\section{Wafer temperature offset below a heated susceptor}

In the cold-wall reactor modelled here, the wafer receives its heat from the susceptor beneath it and gives it up to the cold wall and the gas above it. A steady heat flow across the gap between susceptor and wafer needs a temperature difference, so the wafer is cooler than the susceptor. This page derives the difference
\begin{equation}
T_s-T_w\simeq\frac{e\sigma\,(T_w^4-T_c^4)+h_{\rm top}\,(T_w-T_g)}{h_{\rm gap}+h_{\rm rad}},
\label{eq:result}
\end{equation}
together with a bound on the error made by linearising the radiative exchange in the gap.

\subsection{Premises and conventions}

All temperatures are absolute. $T_s$ is the temperature of the susceptor face under the wafer, $T_w$ that of the wafer, $T_c$ that of the cold wall, and $T_g$ the reference temperature of the gas above the wafer. The Stefan--Boltzmann constant is $\sigma$. Heat fluxes are per unit wafer area and count as positive when they run from the susceptor towards the cold wall. The word ``below'' refers to temperature: in space, the wafer lies above the susceptor.

The derivation uses these premises.
\begin{enumerate}
\item The state is steady. Temperatures vary along the normal $z$ alone, so heat flow along the wafer and through its edge is left out.
\item The wafer has one temperature through its thickness. This premise is dropped in a later section.
\item No heat is released or absorbed in the wafer or at its faces by reactions, induction or lamps.
\item A gas layer of uniform thickness $d$ and constant thermal conductivity $k$ separates susceptor and wafer. The gas in it is at rest and takes the temperature of each solid face at that face.
\item The gas neither absorbs nor emits thermal radiation.
\item Susceptor, wafer and wall are opaque, grey and diffuse. The gap is wide enough for radiation to be counted by intensities, without interference or tunnelling of waves.
\item The cold wall is a plane parallel to the wafer, and both planes are treated as unbounded.
\item The gas above the wafer removes the flux $h_{\rm top}(T_w-T_g)$ with a given constant $h_{\rm top}>0$. Forced and buoyant motion above the wafer enter through this coefficient.
\item The wafer is hotter than the wall and the gas above it: $T_w>T_c$ and $T_w>T_g$.
\end{enumerate}

\subsection{Conduction through the gap}

Let $z$ run from $0$ at the susceptor to $d$ at the wafer. The gas is at rest and exchanges no radiation, so conduction is the one way in which heat enters or leaves a thin slice of it. In a steady state the conducted flux $-k\,dT/dz$ is therefore the same at every $z$. With constant $k$ the slope $dT/dz$ is constant too, and the two face temperatures fix the profile:
\begin{equation}
T(z)=T_s-(T_s-T_w)\frac{z}{d}.
\end{equation}
Fourier's law then gives the flux
\begin{equation}
q_{\rm cond}=-k\frac{dT}{dz}=h_{\rm gap}(T_s-T_w),\qquad h_{\rm gap}=\frac{k}{d}.
\label{eq:cond}
\end{equation}

\subsection{Radiation across the gap}

Let $\varepsilon_s$ and $\varepsilon_b$ be the emissivities of the susceptor face and of the wafer's lower face, both above 0 and at most 1. By Kirchhoff's law a grey, diffuse face absorbs the fraction of incident radiation given by its emissivity. Being opaque, it reflects the rest.

Follow the radiation emitted by the susceptor, $\varepsilon_s\sigma T_s^4$. On its first arrival the wafer absorbs the fraction $\varepsilon_b$ and reflects $1-\varepsilon_b$. The susceptor returns the fraction $1-\varepsilon_s$ of what comes back. Each round trip thus multiplies the radiation that reaches the wafer by $(1-\varepsilon_s)(1-\varepsilon_b)$, a number at least 0 and below 1. The wafer absorbs in total
\begin{equation}
\varepsilon_s\varepsilon_b\,\sigma T_s^4\sum_{n=0}^{\infty}\left[(1-\varepsilon_s)(1-\varepsilon_b)\right]^n
=\frac{\varepsilon_s\varepsilon_b}{\varepsilon_s+\varepsilon_b-\varepsilon_s\varepsilon_b}\,\sigma T_s^4 .
\label{eq:series}
\end{equation}
The denominator is $1-(1-\varepsilon_s)(1-\varepsilon_b)$ multiplied out. Division of numerator and denominator by $\varepsilon_s\varepsilon_b$ turns the prefactor into
\begin{equation}
E=\frac{1}{1/\varepsilon_s+1/\varepsilon_b-1}.
\label{eq:E}
\end{equation}
This expression is unchanged when the two faces are exchanged. Of the wafer's own emission into the gap, the susceptor therefore absorbs $E\sigma T_w^4$. The remainder returns to the wafer and cancels from its balance. The net flux from susceptor to wafer is
\begin{equation}
q_{\rm rad}=E\sigma\,(T_s^4-T_w^4).
\label{eq:rad}
\end{equation}

\subsection{Linearised exchange coefficient}

Write $\delta=T_s-T_w$ for the offset. The binomial expansion of $(T_w+\delta)^4$ gives
\begin{equation}
T_s^4-T_w^4=4T_w^3\delta+6T_w^2\delta^2+4T_w\delta^3+\delta^4 .
\label{eq:binom}
\end{equation}
The term linear in $\delta$ defines the linearised radiative exchange coefficient, taken at the wafer temperature:
\begin{equation}
h_{\rm rad}=4E\sigma T_w^3,\qquad q_{\rm rad}=h_{\rm rad}\,\delta+E\sigma\,(6T_w^2\delta^2+4T_w\delta^3+\delta^4).
\label{eq:hrad}
\end{equation}
The coefficient contains $E$, which belongs to the pair of faces in the gap. It differs in general from the factor $e$ for the upper side.

\subsection{Loss from the upper face}

Let $\varepsilon_t$ be the emissivity of the wafer's upper face and $\varepsilon_c$ that of the cold wall. The two form a pair of parallel planes, so the count of reflections runs as before. The net radiative loss is $e\sigma(T_w^4-T_c^4)$ with
\begin{equation}
e=\frac{1}{1/\varepsilon_t+1/\varepsilon_c-1}.
\label{eq:e}
\end{equation}
For a black wall, $\varepsilon_c=1$ and $e=\varepsilon_t$. Adding the flux carried off by the gas gives the total loss
\begin{equation}
q(T_w)=e\sigma\,(T_w^4-T_c^4)+h_{\rm top}(T_w-T_g).
\label{eq:loss}
\end{equation}
Both terms are positive by the last premise.

\subsection{Heat balance and offset}

In a steady state the energy of the wafer does not change, and it has no internal source. The flux that arrives through the gap equals the flux that leaves at the top:
\begin{equation}
h_{\rm gap}\,\delta+E\sigma\left[(T_w+\delta)^4-T_w^4\right]=q(T_w).
\label{eq:balance}
\end{equation}
Conduction and radiation add on the left because they cross the gap side by side without exchanging heat on the way.

For a given $T_w$ this equation has one solution. The derivative of its left side with respect to $\delta$ is $h_{\rm gap}+4E\sigma(T_w+\delta)^3$, which is positive for every $T_s=T_w+\delta>0$. The left side therefore increases steadily. It is zero at $\delta=0$ and grows without limit, so it reaches the positive value $q$ once, at a positive $\delta$. This proves that the wafer is cooler than the susceptor.

With Eq.~(\ref{eq:hrad}) the balance reads
\begin{equation}
(h_{\rm gap}+h_{\rm rad})\,\delta+E\sigma\,(6T_w^2\delta^2+4T_w\delta^3+\delta^4)=q(T_w).
\label{eq:expanded}
\end{equation}
Dropping the powers of $\delta$ above the first leaves a linear equation with the solution
\begin{equation}
\delta_0=\frac{q(T_w)}{h_{\rm gap}+h_{\rm rad}}
=\frac{e\sigma\,(T_w^4-T_c^4)+h_{\rm top}(T_w-T_g)}{k/d+4E\sigma T_w^3}.
\label{eq:delta0}
\end{equation}
This is Eq.~(\ref{eq:result}) with its coefficients written out. The numerator is the heat to be delivered, and the denominator is the conductance of two parallel paths. The fourth powers in the numerator are kept in full, since the difference between $T_w$ and $T_c$ need not be small.

\subsection{Error of the linearisation}

The terms dropped from Eq.~(\ref{eq:expanded}) are positive for $\delta>0$. Hence $(h_{\rm gap}+h_{\rm rad})\delta<q$, and the linearised formula overstates the offset: $\delta<\delta_0$.

For a bound from the other side, solve Eq.~(\ref{eq:expanded}) for the linear term and divide by $h_{\rm gap}+h_{\rm rad}$:
\begin{equation}
\delta_0-\delta=\frac{E\sigma\,(6T_w^2\delta^2+4T_w\delta^3+\delta^4)}{h_{\rm gap}+h_{\rm rad}} .
\end{equation}
The right side increases with $\delta$, so replacing $\delta$ by the larger $\delta_0$ makes it larger. Put $x=\delta_0/T_w$ and use $E\sigma=h_{\rm rad}/(4T_w^3)$. Then
\begin{equation}
0<\frac{\delta_0-\delta}{\delta_0}<\frac{h_{\rm rad}}{h_{\rm gap}+h_{\rm rad}}\left(\frac32x+x^2+\frac14x^3\right).
\label{eq:bound}
\end{equation}
The relative error is small when the offset is a small fraction of $T_w$. It shrinks further when conduction carries most of the heat. The bound contains known quantities alone, so it can be evaluated before the full balance is solved.

\subsection{Limit without conduction in the gap}

If $h_{\rm gap}$ tends to zero at fixed $q$, Eq.~(\ref{eq:balance}) becomes $E\sigma(T_s^4-T_w^4)=q$. Solving for $T_s$ and subtracting $T_w$ gives
\begin{equation}
\delta_{\rm r}=T_w\left[\left(1+\frac{q}{E\sigma T_w^4}\right)^{1/4}-1\right].
\label{eq:vac}
\end{equation}
For small $q/(E\sigma T_w^4)$ the fourth root is $1+q/(4E\sigma T_w^4)$ to first order. The offset is then $q/(4E\sigma T_w^3)=q/h_{\rm rad}$, in agreement with Eq.~(\ref{eq:delta0}).

\subsection{When the susceptor temperature is given}

Equation~(\ref{eq:delta0}) takes $T_w$ as known and yields the susceptor temperature that it requires. If $T_s$ is known instead, with $T_s>T_c$ and $T_s>T_g$, the wafer temperature is the zero of
\begin{equation}
G(T)=h_{\rm gap}(T_s-T)+E\sigma(T_s^4-T^4)-q(T).
\label{eq:G}
\end{equation}
Every term of $G$ that contains $T$ decreases as $T$ rises. At $T=T_s$ the supply vanishes and $G=-q(T_s)<0$. At the lower of $T_c$ and $T_g$ the supply is positive and $q$ is not, so $G>0$. There is thus one zero between these temperatures.

A first estimate follows from the tangent to $G$ at $T=T_s$. Its slope is
\begin{equation}
G'(T_s)=-\left[h_{\rm gap}+4(E+e)\sigma T_s^3+h_{\rm top}\right],
\end{equation}
and the tangent reaches zero at an offset
\begin{equation}
\delta_1=\frac{q(T_s)}{h_{\rm gap}+4(E+e)\sigma T_s^3+h_{\rm top}} .
\label{eq:newton}
\end{equation}
The loss is now evaluated at $T_s$, which is too hot. The additional terms $4e\sigma T_s^3+h_{\rm top}$ in the denominator correct for the smaller loss of the cooler wafer.

The second derivative $G''=-12(E+e)\sigma T^2$ is negative, so $G$ lies below its tangent. Where the tangent is zero, $G$ is negative, and that temperature is above the wafer temperature. Hence $\delta_1<\delta$.

\subsection{Response to a change of the gap}

Compare two steady states with the same $T_s$ and slightly different uniform gaps. Differentiate $G(T_w)=0$ with respect to $d$, with $k$, $h_{\rm top}$, the emissivities, $T_c$ and $T_g$ held fixed. Since $h_{\rm gap}=k/d$, its derivative is $-k/d^2$, and
\begin{equation}
-\frac{k\,\delta}{d^2}-\left[h_{\rm gap}+4(E+e)\sigma T_w^3+h_{\rm top}\right]\frac{dT_w}{dd}=0 .
\end{equation}
Solving for the derivative gives
\begin{equation}
\frac{dT_w}{dd}=-\frac{k\,\delta/d^2}{h_{\rm gap}+4(E+e)\sigma T_w^3+h_{\rm top}} .
\label{eq:slope}
\end{equation}
A wider gap cools the wafer.

\subsection{Temperature drop inside the wafer}

Now drop the premise of one wafer temperature. Let the wafer have thickness $t$ and constant conductivity $k_w$. Keep $T_w$ for the upper face, where the film grows, and call the temperature of the lower face $T_b$. The wafer is opaque and has no internal source, so conduction carries the whole flux $q(T_w)$ through it:
\begin{equation}
T_b-T_w=\frac{q(T_w)\,t}{k_w}.
\label{eq:drop}
\end{equation}
The gap now lies between $T_s$ and $T_b$ and carries the same flux. Linearising its radiative exchange about $T_b$ and adding the two differences gives
\begin{equation}
T_s-T_w\simeq\frac{q(T_w)\,t}{k_w}+\frac{q(T_w)}{h_{\rm gap}+4E\sigma T_b^3}.
\label{eq:total}
\end{equation}
For $t/k_w\to0$ the first term vanishes, $T_b$ tends to $T_w$, and Eq.~(\ref{eq:delta0}) returns.

\subsection{Numerical illustration: silicon epitaxy in hydrogen}

Take a model of a silicon wafer on a graphite susceptor in hydrogen, with the wafer at 1400 K. The table lists the given conditions and the assumed parameters. The results belong to this model.

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Status\\ \hline
Wall temperature $T_c$ & 400 K & given\\
Gas temperature $T_g$ & 600 K & given\\
Gap $d$ & 0.05 mm & given\\
Wafer thickness $t$ & 0.7 mm & given\\
Susceptor emissivity $\varepsilon_s$ & 0.8 & assumed\\
Lower wafer face $\varepsilon_b$ & 0.7 & assumed\\
Upper wafer face $\varepsilon_t$ & 0.7 & assumed\\
Wall emissivity $\varepsilon_c$ & 0.9 & assumed\\
Gas conductivity $k$ & 0.6 W/(m K) & assumed\\
Top coefficient $h_{\rm top}$ & 0.005 W/(cm$^2$ K) & assumed\\
Wafer conductivity $k_w$ & 25 W/(m K) & assumed
\end{tabular}
\end{center}

\textbf{Loss.} Equation~(\ref{eq:e}) gives $e=$ 0.649. The radiative loss is 14.1 W/cm$^2$ and the loss to the gas is 4 W/cm$^2$, together $q=$ 18.1 W/cm$^2$.

\textbf{Conductance of the gap.} Equation~(\ref{eq:E}) gives $E=$ 0.596. The coefficients are $h_{\rm gap}=$ 1.20 W/(cm$^2$ K) and $h_{\rm rad}=$ 0.0371 W/(cm$^2$ K). Conduction provides 97.0\% of their sum.

\textbf{Offset.} For a wafer of one temperature, Eq.~(\ref{eq:delta0}) gives $\delta_0=$ 14.6 K. A numerical solution of the full balance, Eq.~(\ref{eq:balance}), is lower by 0.0069 K. The susceptor must be at 1414.6 K. Starting from this susceptor temperature, the tangent estimate of Eq.~(\ref{eq:newton}) returns an offset of 14.6 K.

\textbf{Gap change.} By Eq.~(\ref{eq:slope}), the wafer cools at a rate of 0.273 K per micrometre of added gap when the susceptor temperature is held.

\textbf{Without conduction in the gap.} At the same $q$, Eq.~(\ref{eq:vac}) gives an offset of 341 K, while the linearised value $q/h_{\rm rad}$ is 487 K. In this limit the full formula is needed.

Gap width $d$ is varied in the figure at fixed $T_w=$ 1400 K, with one temperature through the wafer and the other quantities as in the table; the curves give the offset from the full balance, Eq.~(\ref{eq:balance}), and from the linearised formula, Eq.~(\ref{eq:delta0}). The two agree for narrow gaps and separate as the gap widens, with the linearised offset the larger. The full solution approaches the limit without conduction, marked by the horizontal line.

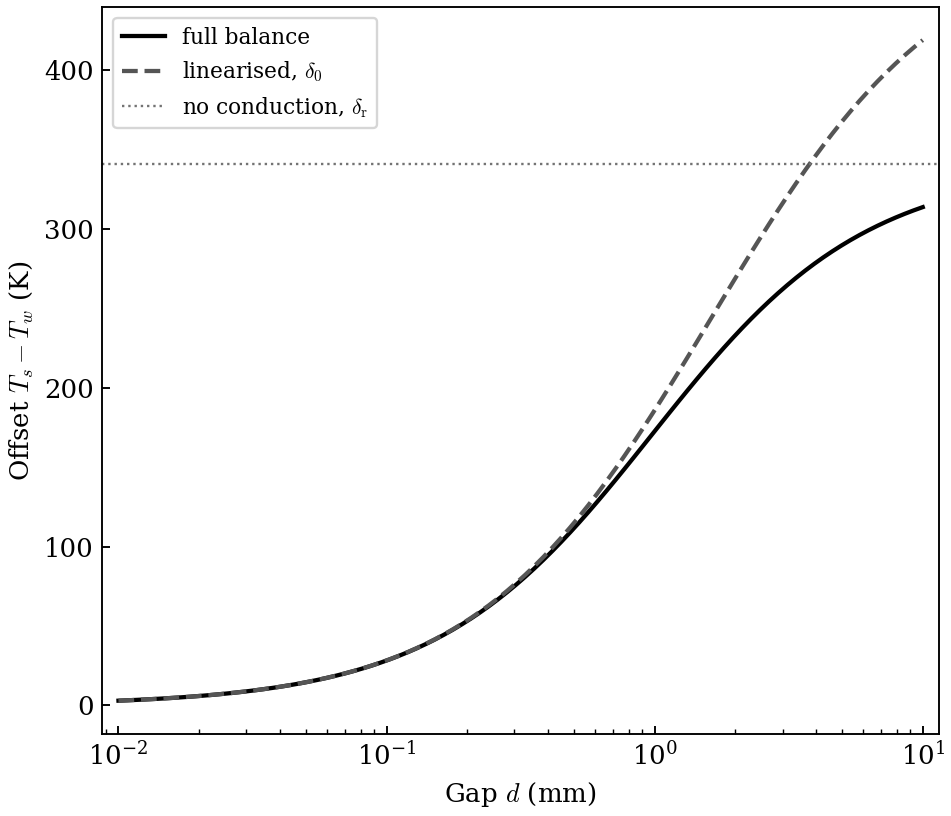

\textbf{Finite wafer conductivity.} With the gas gap restored and the upper face kept at 1400 K, Eq.~(\ref{eq:drop}) adds a drop of 5.06 K inside the wafer. Equation~(\ref{eq:total}) then places the growing surface 19.6 K below the susceptor.